\section*{Bands of a herringbone layer from the splittings of its dimers}

\subsection*{The premises}

\textbf{Lecturer.} Take one layer of pentacene molecules with lattice vectors $\mathbf a$ and $\mathbf b$. A molecule of type 1 sits at every lattice point $\mathbf R$, and a molecule of type 2 at every $\mathbf R+\mathbf d$, with $\mathbf d=(\mathbf a+\mathbf b)/2$. The two types are inequivalent. We want the bands, and we want their parameters from the level splittings of molecular pairs. The model rests on these premises.
\begin{enumerate}
\item Each molecule carries one real frontier orbital, $|\mathbf R,1\rangle$ or $|\mathbf R,2\rangle$. All orbitals are orthonormal, those of one type are translated copies of each other, and electrons move in a fixed, real, spin-independent one-electron Hamiltonian $H$ with the translations of the lattice.
\item The layer has an inversion centre at the centre of each molecule, and the orbitals of both types have the same parity under inversion through their own centres.
\item The site energies are $e_1$ and $e_2$. The transfer integrals are $t_a$ to the neighbours at $\pm\mathbf a$ and $t_b$ to those at $\pm\mathbf b$, the same for both types. Between the types they are $t_+$ along $\pm(\mathbf a+\mathbf b)/2$ and $t_-$ along $\pm(\mathbf a-\mathbf b)/2$. All others are zero.
\item The Hamiltonian of a dimer is the two-by-two block of $H$ that belongs to its two molecules.
\end{enumerate}

\textbf{Student.} You give one value $t_+$ to two opposite directions. Is that a further assumption?

\textbf{Lecturer.} It follows from the second premise. Invert the layer through the centre of the type 1 molecule at the origin. Its orbital gets a factor $p=\pm1$. The type 2 orbital at $+\mathbf d$ becomes the one at $-\mathbf d$, with the same factor $p$. Since $H$ is unchanged, the two matrix elements differ by $p^2=1$, so they are equal. The same argument covers $\pm(\mathbf a-\mathbf b)/2$.

\textbf{Student.} And along $\pm\mathbf a$?

\textbf{Lecturer.} There translation and reality suffice. A shift by $-\mathbf a$ turns $\langle\mathbf 0,1|H|\mathbf a,1\rangle$ into $\langle-\mathbf a,1|H|\mathbf 0,1\rangle$. A real Hermitian matrix is symmetric, so this equals $\langle\mathbf 0,1|H|-\mathbf a,1\rangle$. Nothing in this argument makes $t_+$ equal to $t_-$, so I keep both.

\subsection*{What a dimer tells us}

\textbf{Student.} I would start with the dimer. Its two levels are split by $2|t|$, so I halve the splitting and have the transfer integral. Correct?

\textbf{Lecturer.} Let us diagonalise before we halve. For one molecule of each type the block is
\begin{equation}
H_{\rm dim}=\begin{pmatrix} e_1 & t\\ t & e_2\end{pmatrix},
\qquad (e_1-E)(e_2-E)-t^2=0 .
\label{dimer}
\end{equation}
Write $\bar e=(e_1+e_2)/2$ and $\delta=e_1-e_2$. Then $e_1=\bar e+\delta/2$ and $e_2=\bar e-\delta/2$, and the condition becomes $(E-\bar e)^2=\delta^2/4+t^2$. Hence
\begin{equation}
E_\pm=\bar e\pm\tfrac12\sqrt{\delta^2+4t^2},
\qquad S=E_+-E_-=\sqrt{\delta^2+4t^2}.
\label{split}
\end{equation}

\textbf{Student.} So $S=2|t|$ needs $\delta=0$.

\textbf{Lecturer.} Yes, equal site energies. Otherwise part of the splitting is there without any transfer. Solving for the transfer gives
\begin{equation}
2|t_\pm|=s_\pm,\qquad s_\pm=\sqrt{S_\pm^2-\delta^2},
\label{extract}
\end{equation}
where $S_+$ and $S_-$ are the splittings of the two kinds of mixed dimer. A dimer of two type 1 molecules at distance $\mathbf a$ has $e_1$ on both sites, so there
\begin{equation}
S_a=2|t_a|,\qquad S_b=2|t_b| ,
\label{same}
\end{equation}
the second relation being that of the pair at distance $\mathbf b$.

\textbf{Student.} A splitting contains $t^2$. Where do I get the sign?

\textbf{Lecturer.} From the eigenvector. If $c_1$ and $c_2$ are the coefficients of the upper level, the first row of \eqref{dimer} reads $(e_1-E_+)c_1+tc_2=0$, so
\begin{equation}
\frac{c_2}{c_1}=\frac{E_+-e_1}{t}.
\end{equation}
For $t\ne0$ equation \eqref{split} gives $E_+>\bar e+|\delta|/2\ge e_1$. The ratio therefore has the sign of $t$: the coefficients in the upper level have equal signs when $t>0$ and opposite signs when $t<0$.

\textbf{Student.} But I may reverse the sign of an orbital whenever I like.

\textbf{Lecturer.} You may reverse all type 2 orbitals together, since they must remain translated copies. That reverses $t_+$ and $t_-$ at once. Their product keeps its sign, and so do $t_a$ and $t_b$. The relative sign of $t_+$ and $t_-$ thus has a meaning, and you read it from two dimers that use the same choice of orbitals.

\subsection*{From the dimer to the layer}

\textbf{Lecturer.} Now take $N$ cells with periodic boundary conditions and form one Bloch sum for each type:
\begin{equation}
|\mathbf k,1\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R,1\rangle,
\qquad
|\mathbf k,2\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\mathbf d)}|\mathbf R,2\rangle .
\end{equation}
Because $H$ commutes with lattice translations, it does not connect different $\mathbf k$. What remains is a two-by-two matrix for each $\mathbf k$. Abbreviate $x=\mathbf k\cdot\mathbf a$ and $y=\mathbf k\cdot\mathbf b$. No right angle between $\mathbf a$ and $\mathbf b$ is needed.

\textbf{Student.} Show me the diagonal element in full.

\textbf{Lecturer.} The double sum over cells depends on the difference $\mathbf L$ of two lattice vectors, so one sum cancels the factor $1/N$:
\begin{equation}
H_{11}=\sum_{\mathbf L}e^{i\mathbf k\cdot\mathbf L}\langle\mathbf 0,1|H|\mathbf L,1\rangle
=e_1+t_a(e^{ix}+e^{-ix})+t_b(e^{iy}+e^{-iy}).
\end{equation}
With $\varepsilon=2t_a\cos x+2t_b\cos y$ this is $H_{11}=e_1+\varepsilon$, and in the same way $H_{22}=e_2+\varepsilon$.

For the off-diagonal element, the type 2 neighbours of the molecule at the origin lie in the cells $\mathbf L=\mathbf 0,\ -\mathbf a-\mathbf b,\ -\mathbf b,\ -\mathbf a$. Their positions $\mathbf L+\mathbf d$ are $(\mathbf a+\mathbf b)/2$, $-(\mathbf a+\mathbf b)/2$, $(\mathbf a-\mathbf b)/2$ and $-(\mathbf a-\mathbf b)/2$. Therefore
\begin{align}
H_{12}&=t_+\left(e^{i(x+y)/2}+e^{-i(x+y)/2}\right)+t_-\left(e^{i(x-y)/2}+e^{-i(x-y)/2}\right)\nonumber\\
&=2t_+\cos\frac{x+y}2+2t_-\cos\frac{x-y}2\equiv T(\mathbf k).
\label{T}
\end{align}
It is real, so $H_{21}=T$ as well.

\textbf{Student.} I object to the half angles. Adding a reciprocal lattice vector can change $x$ by $2\pi$, and then your matrix element changes sign. A band energy must not do that.

\textbf{Lecturer.} The element does change sign: both cosines in \eqref{T} have their arguments shifted by $\pi$. The reason is the factor $e^{i\mathbf k\cdot\mathbf d}$ in the second Bloch sum, which also changes sign. The energies contain $T^2$ and stay the same. To see this, compare the matrix with \eqref{dimer}. It is a dimer matrix with $e_1+\varepsilon$, $e_2+\varepsilon$ and $T$ in place of $e_1$, $e_2$ and $t$. The difference of its diagonal elements is still $\delta$, and \eqref{split} gives
\begin{equation}
E_\pm(\mathbf k)=\bar e+2t_a\cos x+2t_b\cos y\pm\tfrac12\sqrt{\delta^2+4T(\mathbf k)^2}.
\label{bands}
\end{equation}

\textbf{Student.} You gave both types the same $t_a$ and $t_b$ although the molecules are inequivalent. What if I refuse?

\textbf{Lecturer.} Then call the transfers $t_{a1},t_{a2},t_{b1},t_{b2}$. In \eqref{bands} you replace $t_a$ and $t_b$ by the means over the two types, and $\delta$ by
\begin{equation}
\delta(\mathbf k)=\delta+2(t_{a1}-t_{a2})\cos x+2(t_{b1}-t_{b2})\cos y ,
\end{equation}
which is the new difference of the diagonal elements. From here on I return to the third premise.

\subsection*{The splitting at the centre and on the edge}

\textbf{Student.} I know a shorter formula for herringbone layers, with a product of two cosines and no root.

\textbf{Lecturer.} It is the special case $\delta=0$ and $t_+=t_-=t_d$. The sum of the cosines in \eqref{T} becomes a product, $T=4t_d\cos(x/2)\cos(y/2)$, and the root in \eqref{bands} becomes $2|T|$. As a pair of energies,
\begin{equation}
E=\bar e+2t_a\cos x+2t_b\cos y\pm4t_d\cos\frac x2\cos\frac y2 .
\label{short}
\end{equation}

\textbf{Student.} Then the splitting at $\Gamma$, where $x=y=0$, is $8|t_d|$. Why eight, with four neighbours?

\textbf{Lecturer.} The four neighbours add up to $T=4t_d$. One combination of the Bloch sums goes up by $|T|$ and the other goes down by $|T|$, which doubles it. For the inequivalent molecules, $T(\Gamma)=2(t_++t_-)$ gives
\begin{equation}
\Delta(\Gamma)=\sqrt{\delta^2+16(t_++t_-)^2}.
\label{gamma}
\end{equation}

\textbf{Student.} And on the zone edge the two bands touch?

\textbf{Lecturer.} Take as the zone the parallelogram $|x|\le\pi$, $|y|\le\pi$. On the edge $x=\pi$ we have $\cos(\pi/2+y/2)=-\sin(y/2)$ and $\cos(\pi/2-y/2)=\sin(y/2)$, so $T=-2(t_+-t_-)\sin(y/2)$ and
\begin{equation}
\Delta(x=\pi)=\sqrt{\delta^2+16(t_+-t_-)^2\sin^2\frac y2}.
\label{edge}
\end{equation}
The edge $y=\pi$ gives the same with $x$ in place of $y$. The bands touch along the whole edge if and only if $\delta=0$ and $t_+=t_-$. With inequivalent site energies a gap of at least $|\delta|$ remains at every $\mathbf k$, as \eqref{bands} shows directly.

\textbf{Student.} What does the relative sign of $t_+$ and $t_-$ do here?

\textbf{Lecturer.} Shift $x$ and $y$ both by $\pi$ in \eqref{T}. The first cosine changes sign and the second does not. Reversing $t_+$ alone thus moves the function $T$ from $\Gamma$ to the corner $x=y=\pi$. For equal signs the larger of these two splittings is at $\Gamma$; for opposite signs it is at the corner. In both cases it equals, by \eqref{extract},
\begin{equation}
G=\sqrt{\delta^2+4(s_++s_-)^2}.
\label{G}
\end{equation}
This is the largest splitting anywhere, because \eqref{T} implies $|T|\le2|t_+|+2|t_-|=s_++s_-$.

\subsection*{Why the bands are narrow}

\textbf{Student.} So far you have splittings at single points. Narrowness is a statement about the whole zone.

\textbf{Lecturer.} Then let us bound the width $w$ of each band. By \eqref{same}, $\varepsilon$ lies between $-(S_a+S_b)$ and $S_a+S_b$, so it varies by at most $2S_a+2S_b$. Half the splitting lies between $|\delta|/2$ and $G/2$. The variation of a sum is at most the sum of the variations, hence
\begin{equation}
w\le 2S_a+2S_b+\tfrac12\left(G-|\delta|\right).
\label{width}
\end{equation}
Everything on the right is known from dimer splittings and $\delta$, without any sign. If the transfers go to zero, then $S_a$, $S_b$ and $s_\pm$ vanish, $G$ goes to $|\delta|$, and each band shrinks to a molecular level. Small transfers between molecules mean narrow bands.

\textbf{Student.} And the width $W$ of both bands together, from the lowest energy to the highest?

\textbf{Lecturer.} Both energies at the point of largest splitting belong to the spectrum, so $W\ge G$. Every energy lies within $S_a+S_b+G/2$ of $\bar e$, so
\begin{equation}
G\le W\le G+2S_a+2S_b .
\label{total}
\end{equation}

\textbf{Student.} Suppose I ignore all this and use $|t_\pm|=S_\pm/2$ with $\delta=0$. Do my errors cancel?

\textbf{Lecturer.} They do not. You would report the largest splitting as $G_0=2(S_++S_-)$. Insert $S_\pm^2=s_\pm^2+\delta^2$ and compare squares:
\begin{equation}
G_0^2-G^2=7\delta^2+8(S_+S_--s_+s_-)\ge7\delta^2 ,
\label{naive}
\end{equation}
because $S_\pm\ge s_\pm$. For $\delta\ne0$ your value is too large.

\subsection*{A pentacene layer in numbers}

\textbf{Student.} Give me one case with numbers.

\textbf{Lecturer.} Take a model pentacene layer with two inequivalent molecules. I assume a site energy difference $\delta=50$~meV and assume the dimer splittings $S_+=130$~meV, $S_-=170$~meV, $S_a=60$~meV and $S_b=20$~meV. I also assume that $t_+$ and $t_-$ have the same sign. The results belong to this model.

First the transfers, from \eqref{extract} and \eqref{same}:
\begin{align}
|t_+|&=\tfrac12\sqrt{S_+^2-\delta^2}=60.0\ \text{meV}, &
|t_-|&=\tfrac12\sqrt{S_-^2-\delta^2}=81.2\ \text{meV},\\
|t_a|&=30.0\ \text{meV}, & |t_b|&=10.0\ \text{meV}.
\end{align}
Then the splittings of the bands, from \eqref{gamma} and \eqref{edge}:
\begin{center}
\begin{tabular}{lll}
Point & $(x,y)$ & Splitting (meV)\\ \hline
Centre $\Gamma$ & $(0,0)$ & 567\\
Middle of an edge & $(\pi,0)$ & 50\\
Corner & $(\pi,\pi)$ & 98.6
\end{tabular}
\end{center}

\textbf{Student.} So the bands stay apart on the edge, and the gap grows from its middle to the corner.

\textbf{Lecturer.} Yes. The middle shows the site energy difference alone, and the corner adds the difference between the two diagonal transfers. Halving the mixed dimer splittings and setting $\delta=0$ would have given 600~meV at $\Gamma$ instead of 567~meV.

\textbf{Student.} And the widths?

\textbf{Lecturer.} By \eqref{width} each band is at most 419~meV wide. By \eqref{total} the two together span at least 567~meV and at most 727~meV. The signs of $t_a$ and $t_b$ were not needed for any of these numbers.

The two bands come closest at $(\pi,0)$ and lie farthest apart at $\Gamma$ when \eqref{bands} is plotted along straight lines from $\Gamma$ through $(\pi,0)$ and $(\pi,\pi)$ back to $\Gamma$. The site energy difference is held at $\delta=50$~meV and the transfers at $|t_+|=60.0$~meV, $|t_-|=81.2$~meV, $|t_a|=30.0$~meV and $|t_b|=10.0$~meV, with equal signs for $t_+$ and $t_-$. The shapes of the bands, unlike their splitting, do depend on the signs of $t_a$ and $t_b$, and for the drawing I take both positive.

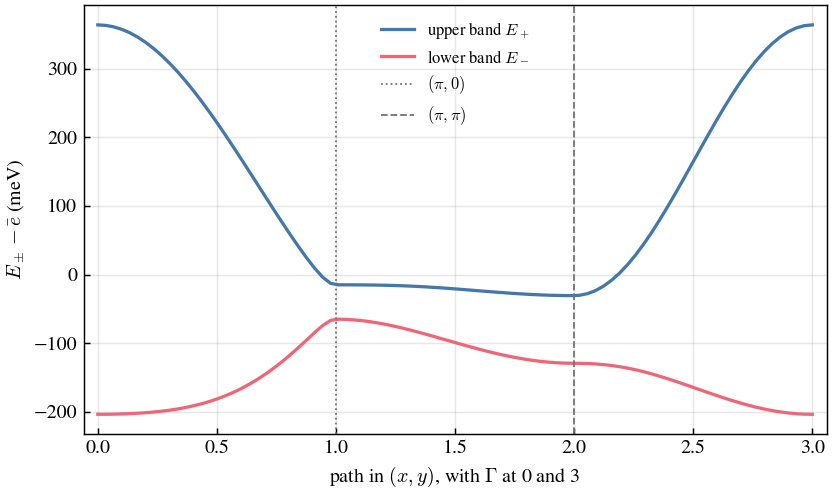

